## The moving energy front in distributed passivation

Hydrogen annealing turns electrically active $P_b$ centres at the Si–SiO$_2$ interface into inactive $P_b$H groups. When the activation energy varies from site to site, sites with low energies react first and a front moves upward through the energy distribution. This section derives the position of the front, its thermal width, and the fraction of centres left bare.

### Premises and conventions

1. A bare centre is passivated in one step, $P_b+\mathrm{H_2}\rightarrow P_b\mathrm{H}+\mathrm{H}$. The released H atom takes no further part.
2. For a site with activation energy $E$, the probability per unit time of passivation is $k_0[\mathrm{H_2}]\,e^{-E/k_BT}$. Here $[\mathrm{H_2}]$ is the number of molecules per volume at the interface, and $k_0$ has the dimension volume per time. The prefactor $k_0$ is the same for all sites.
3. The temperature $T$ and the concentration $[\mathrm{H_2}]$ are constant during the anneal.
4. Passivated sites do not dissociate, and all sites are bare at $t=0$.
5. The energies are fixed during the anneal and have the normal density
$$\rho(E)=\frac{1}{s\sqrt{2\pi}}\exp\!\left[-\frac{(E-E_f)^2}{2s^2}\right],$$
with mean $E_f$ and standard deviation $s>0$. The density is taken over the whole real line.

The standard normal density and its upper tail are written

$$\varphi(z)=\frac{e^{-z^2/2}}{\sqrt{2\pi}},\qquad Q(z)=\int_z^\infty\varphi(u)\,du=\frac12\,\mathrm{erfc}\!\left(\frac{z}{\sqrt2}\right).$$

The symbol $\gamma$ denotes Euler's constant, 0.577.

### Step 1: survival of a site with given energy

Let $P(E,t)$ be the probability that a site of energy $E$ is still bare at time $t$. Premises 2 and 4 give

$$\frac{\partial P}{\partial t}=-k_0[\mathrm{H_2}]\,e^{-E/k_BT}\,P,\qquad P(E,0)=1.$$

By premise 3 the coefficient of $P$ does not depend on time, so the solution is

$$P(E,t)=\exp\!\left(-k_0[\mathrm{H_2}]t\,e^{-E/k_BT}\right).$$

For $t>0$ define the energy

$$E_0(t)=k_BT\ln\!\left(k_0[\mathrm{H_2}]t\right).$$

The argument of the logarithm is dimensionless. Since $k_0[\mathrm{H_2}]t=e^{E_0/k_BT}$, the survival probability becomes

$$P(E,t)=\exp\!\left[-e^{-y}\right],\qquad y=\frac{E-E_0(t)}{k_BT}.$$

Time enters through $E_0$ alone. The profile therefore keeps its shape on the energy axis and is displaced as $E_0$ grows. Far below $E_0$ the sites are passivated, $P\to0$; far above it they are bare, $P\to1$.

### Step 2: centre and width of the front

At fixed $t$, $P$ increases from 0 to 1 as $E$ runs from $-\infty$ to $\infty$. It thus has the properties of a cumulative distribution function in $E$. Its density in the scaled variable $y$ is

$$g(y)=\frac{d}{dy}\exp\!\left(-e^{-y}\right)=e^{-y}\exp\!\left(-e^{-y}\right),$$

which is the Gumbel density. It describes the front: $g$ is large where the survival probability changes rapidly with energy.

The moments of $g$ follow from its generating function. With $w=e^{-y}$, and hence $dw=-e^{-y}dy$,

$$\int_{-\infty}^{\infty}e^{\theta y}g(y)\,dy=\int_0^\infty w^{-\theta}e^{-w}\,dw=\Gamma(1-\theta),\qquad \theta<1.$$

The range of $\theta$ includes a neighbourhood of zero, so derivatives at $\theta=0$ may be used. The first three derivatives of the logarithm of a moment generating function at zero are the mean, the variance and the third central moment. In terms of the digamma function $\psi=\Gamma'/\Gamma$,

$$\frac{d}{d\theta}\ln\Gamma(1-\theta)=-\psi(1-\theta).$$

The standard values $\psi(1)=-\gamma$, $\psi'(1)=\pi^2/6$ and $\psi''(1)=-2\zeta(3)$ then give

$$\langle y\rangle=\gamma,\qquad \langle(y-\gamma)^2\rangle=\frac{\pi^2}{6},\qquad \langle(y-\gamma)^3\rangle=2\zeta(3).$$

Returning to energy through $E=E_0+k_BTy$, the front has the mean

$$\boxed{E^*(t)=k_BT\left[\ln\!\left(k_0[\mathrm{H_2}]t\right)+\gamma\right]}$$

and the variance $(\pi k_BT)^2/6$. The mean is not the energy at which half the sites have reacted: substitution of $y=\gamma$ gives $P(E^*,t)=\exp(-e^{-\gamma})$, which equals 0.570.

The mean does have an equal-area meaning. Let $p(E,t)=\partial P/\partial E$. Integration by parts on either side of $E^*$ gives

$$\int_{E^*}^{\infty}(1-P)\,dE-\int_{-\infty}^{E^*}P\,dE=\int_{-\infty}^{\infty}(E-E^*)\,p\,dE=0.$$

The boundary terms vanish because $1-P$ decays exponentially at large $E$ and $P$ decays faster than exponentially at large negative $E$. A sharp step placed at $E^*$ therefore leaves as much area above the smooth profile on one side as below it on the other.

### Step 3: average over the sites

The bare fraction is the survival probability averaged over the energy distribution,

$$B(t)=\int_{-\infty}^{\infty}\rho(E)\,P(E,t)\,dE.$$

To express it through the front density, use

$$\rho(E)=-\frac{d}{dE}Q\!\left(\frac{E-E_f}{s}\right)$$

and integrate by parts:

$$B(t)=-\left[Q\!\left(\frac{E-E_f}{s}\right)P(E,t)\right]_{-\infty}^{\infty}+\int_{-\infty}^{\infty}Q\!\left(\frac{E-E_f}{s}\right)p(E,t)\,dE.$$

At the upper limit $Q\to0$ while $P\to1$; at the lower limit $Q\to1$ while $P\to0$. The bracket vanishes, and

$$B(t)=\int_{-\infty}^{\infty}Q\!\left(\frac{E-E_f}{s}\right)p(E,t)\,dE.$$

This equality involves no approximation beyond the premises. It says that $B$ is the probability that a site energy drawn from $\rho$ exceeds an independent energy drawn from the front density $p$.

### Step 4: the normal front with equal mean and variance

Now replace $p$ by the normal density $n$ that has the same mean $E^*$ and the same variance $(\pi k_BT)^2/6$. Denote the resulting fraction by $B_a$:

$$B_a(t)=\int_{-\infty}^{\infty}Q\!\left(\frac{E-E_f}{s}\right)n(E,t)\,dE.$$

Let $X$ be drawn from $n$ and let $Y$ be drawn independently from $\rho$. For a given $X$, the probability that $Y>X$ is $Q((X-E_f)/s)$. Averaging over $X$ gives $B_a=\Pr(Y-X>0)$.

The difference of two independent normal variables is normal. Its mean is $E_f-E^*$, and its variance is the sum

$$S^2=s^2+\frac{(\pi k_BT)^2}{6}.$$

Consequently $B_a=Q((E^*-E_f)/S)$, or

$$\boxed{B(t)\approx B_a(t)=\frac12\,\mathrm{erfc}\!\left[\frac{E^*(t)-E_f}{\sqrt{2S^2}}\right]}.$$

This is the moving-energy-front law. The site spread $s$ and the thermal width of the front add in quadrature.

### Step 5: control of the approximation

The replacement in Step 4 can be bounded. Set $a=(E^*-E_f)/s$ and $\xi=E-E^*$. Taylor's theorem gives

$$Q\!\left(a+\frac{\xi}{s}\right)=Q(a)+Q'(a)\frac{\xi}{s}+\frac12Q''(a)\frac{\xi^2}{s^2}+R_3,\qquad |R_3|\le\frac{M|\xi|^3}{6s^3},$$

where $M$ is the maximum of $|Q'''|$. The densities $p$ and $n$ have the same normalisation, mean and variance. The first three terms therefore have equal averages, and $B-B_a$ comes from the remainders.

Differentiation of $Q'=-\varphi$ gives

$$Q'''(z)=(1-z^2)\varphi(z),\qquad Q''''(z)=(z^3-3z)\varphi(z).$$

The stationary points of $Q'''$ are $z=0$ and $z=\pm\sqrt3$. There $|Q'''|$ equals $1/\sqrt{2\pi}$ and $2e^{-3/2}/\sqrt{2\pi}$, respectively. The first value is larger because $2e^{-3/2}<1$, and $Q'''\to0$ at large $|z|$. Hence $M=1/\sqrt{2\pi}$.

The absolute third moments of the two fronts, in units of $(k_BT)^3$, are

$$A_G=\int_{-\infty}^{\infty}|y-\gamma|^3g(y)\,dy,\qquad A_N=2\sqrt{\frac2\pi}\left(\frac{\pi^2}{6}\right)^{3/2}.$$

The second follows from $\int_{-\infty}^{\infty}|u|^3\varphi(u)\,du=2\sqrt{2/\pi}$ and a standard deviation of $\pi/\sqrt6$. Adding the two remainder bounds yields

$$|B-B_a|\le C\left(\frac{k_BT}{s}\right)^3,\qquad C=\frac{A_G+A_N}{6\sqrt{2\pi}}.$$

Evaluation of the integral gives $C$ = 0.497. The bound holds at every $t>0$ and for every $E_f$. The approximation thus becomes exact in the limit $k_BT/s\to0$, uniformly in time.

One more Taylor term gives the leading difference. The third central moment of $p$ is $2\zeta(3)(k_BT)^3$, while that of $n$ is zero by symmetry. Both fourth moments are finite multiples of $(k_BT)^4$, and $Q''''$ is bounded. Therefore, as $k_BT/s\to0$,

$$B-B_a=\frac{\zeta(3)}{3}\left(\frac{k_BT}{s}\right)^3(1-a^2)\varphi(a)+O\!\left[\left(\frac{k_BT}{s}\right)^4\right].$$

The cubic term is positive for $|a|<1$ and negative for $|a|>1$. It expresses the asymmetry of the front, whose tail extends toward high energies.

### Consequences for an isothermal anneal

Differentiation of $E^*$ gives

$$\frac{dE^*}{d\ln t}=k_BT.$$

Each tenfold increase of time moves the front by $k_BT\ln10$. Because $[\mathrm{H_2}]$ and $t$ enter as a product, a tenfold increase of concentration at fixed time has the same effect.

In the front law half the centres are bare when $E^*=E_f$. The corresponding time is

$$t_h=\frac{1}{k_0[\mathrm{H_2}]}\exp\!\left(\frac{E_f}{k_BT}-\gamma\right).$$

It does not contain $s$. The spread determines how gradually the bare fraction passes through one half. With $z=(E^*-E_f)/S$,

$$\frac{dB_a}{d\ln t}=-\frac{k_BT}{S}\,\varphi(z).$$

Furthermore, at fixed $E^*$,

$$\frac{\partial B_a}{\partial S}=\frac{z}{S}\,\varphi(z).$$

For $t>t_h$, where $z>0$, a wider distribution thus leaves a larger bare fraction. For $t<t_h$ it leaves a smaller one. The sign changes because widening places more sites both well below and well above the mean energy.

### Numerical illustration: a widened distribution at low anneal temperature

Consider a model oxide grown at 750 °C and annealed at 280 °C for 3600 s. The growth temperature does not enter the calculation; the spread is assumed. The assumed parameters are:

- mean passivation energy $E_f$ = 1.5 eV;
- widened spread $s$ = 0.15 eV, with a narrower reference spread of 0.1 eV;
- rate prefactor $k_0$ = 10⁻⁷ cm³/s;
- hydrogen concentration at the interface $[\mathrm{H_2}]$ = 10¹⁸ cm⁻³.

The anneal temperature is 553.15 K, so $k_BT$ = 0.04767 eV. The dimensionless exposure is $k_0[\mathrm{H_2}]t$ = 3.60 × 10¹⁴. Its logarithm gives $E_0$ = 1.598 eV, and the addition of $\gamma k_BT$ gives

$E^*$ = 1.625 eV.

The thermal standard deviation of the front, $\pi k_BT/\sqrt6$, is 0.0611 eV. Combined in quadrature with the widened site spread it gives $S$ = 0.162 eV. The reduced front position is then

$z=(E^*-E_f)/S$ = 0.773,

and the front law gives the bare fraction

**$B_a$ = 0.220.**

For comparison, the average over site energies can be evaluated directly. With $E=E_f+su$ it reads

$$B=\int_{-\infty}^{\infty}\varphi(u)\exp\!\left[-k_0[\mathrm{H_2}]t\,e^{-(E_f+su)/k_BT}\right]du.$$

The results for the two spreads are:

| Site spread $s$ (eV) | Combined spread $S$ (eV) | Front law $B_a$ | Direct integral $B$ |
|---|---|---|---|
| 0.1 | 0.117 | 0.143 | 0.140 |
| 0.15 | 0.162 | 0.220 | 0.220 |

For the widened distribution the bound of Step 5 is 0.016, and the difference between the two fractions lies within it. The normal density assigns a weight $Q(E_f/s)$ = 7.6 × 10⁻²⁴ to negative energies. Since $0\le P\le1$, this is also the largest contribution that those energies can make to $B$.

The half-passivation time of the front law is $t_h$ = 261 s for both spreads. The anneal lasts longer than this, so the front has passed the mean energy. The wider distribution accordingly retains the larger bare fraction, as both columns of the table show. In this model, the centres that remain are predominantly those in the high-energy part of the distribution, which the front has yet to reach.

The bare fractions for the two spreads cross at one half when $t=t_h$: the wider distribution has the smaller bare fraction before this time and the larger one after it, and its decline is more gradual. The curves show the front law $B_a$ against anneal time for $s$ = 0.15 eV and 0.1 eV, with the temperature held at 280 °C, $E_f$ at 1.5 eV, $k_0$ at 10⁻⁷ cm³/s and $[\mathrm{H_2}]$ at 10¹⁸ cm⁻³.

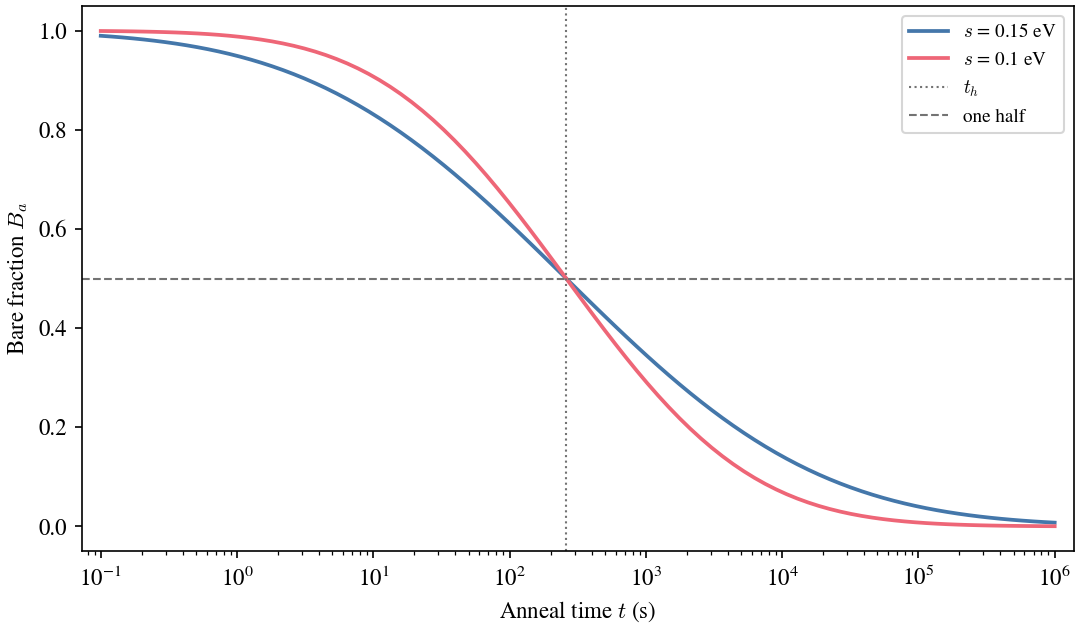

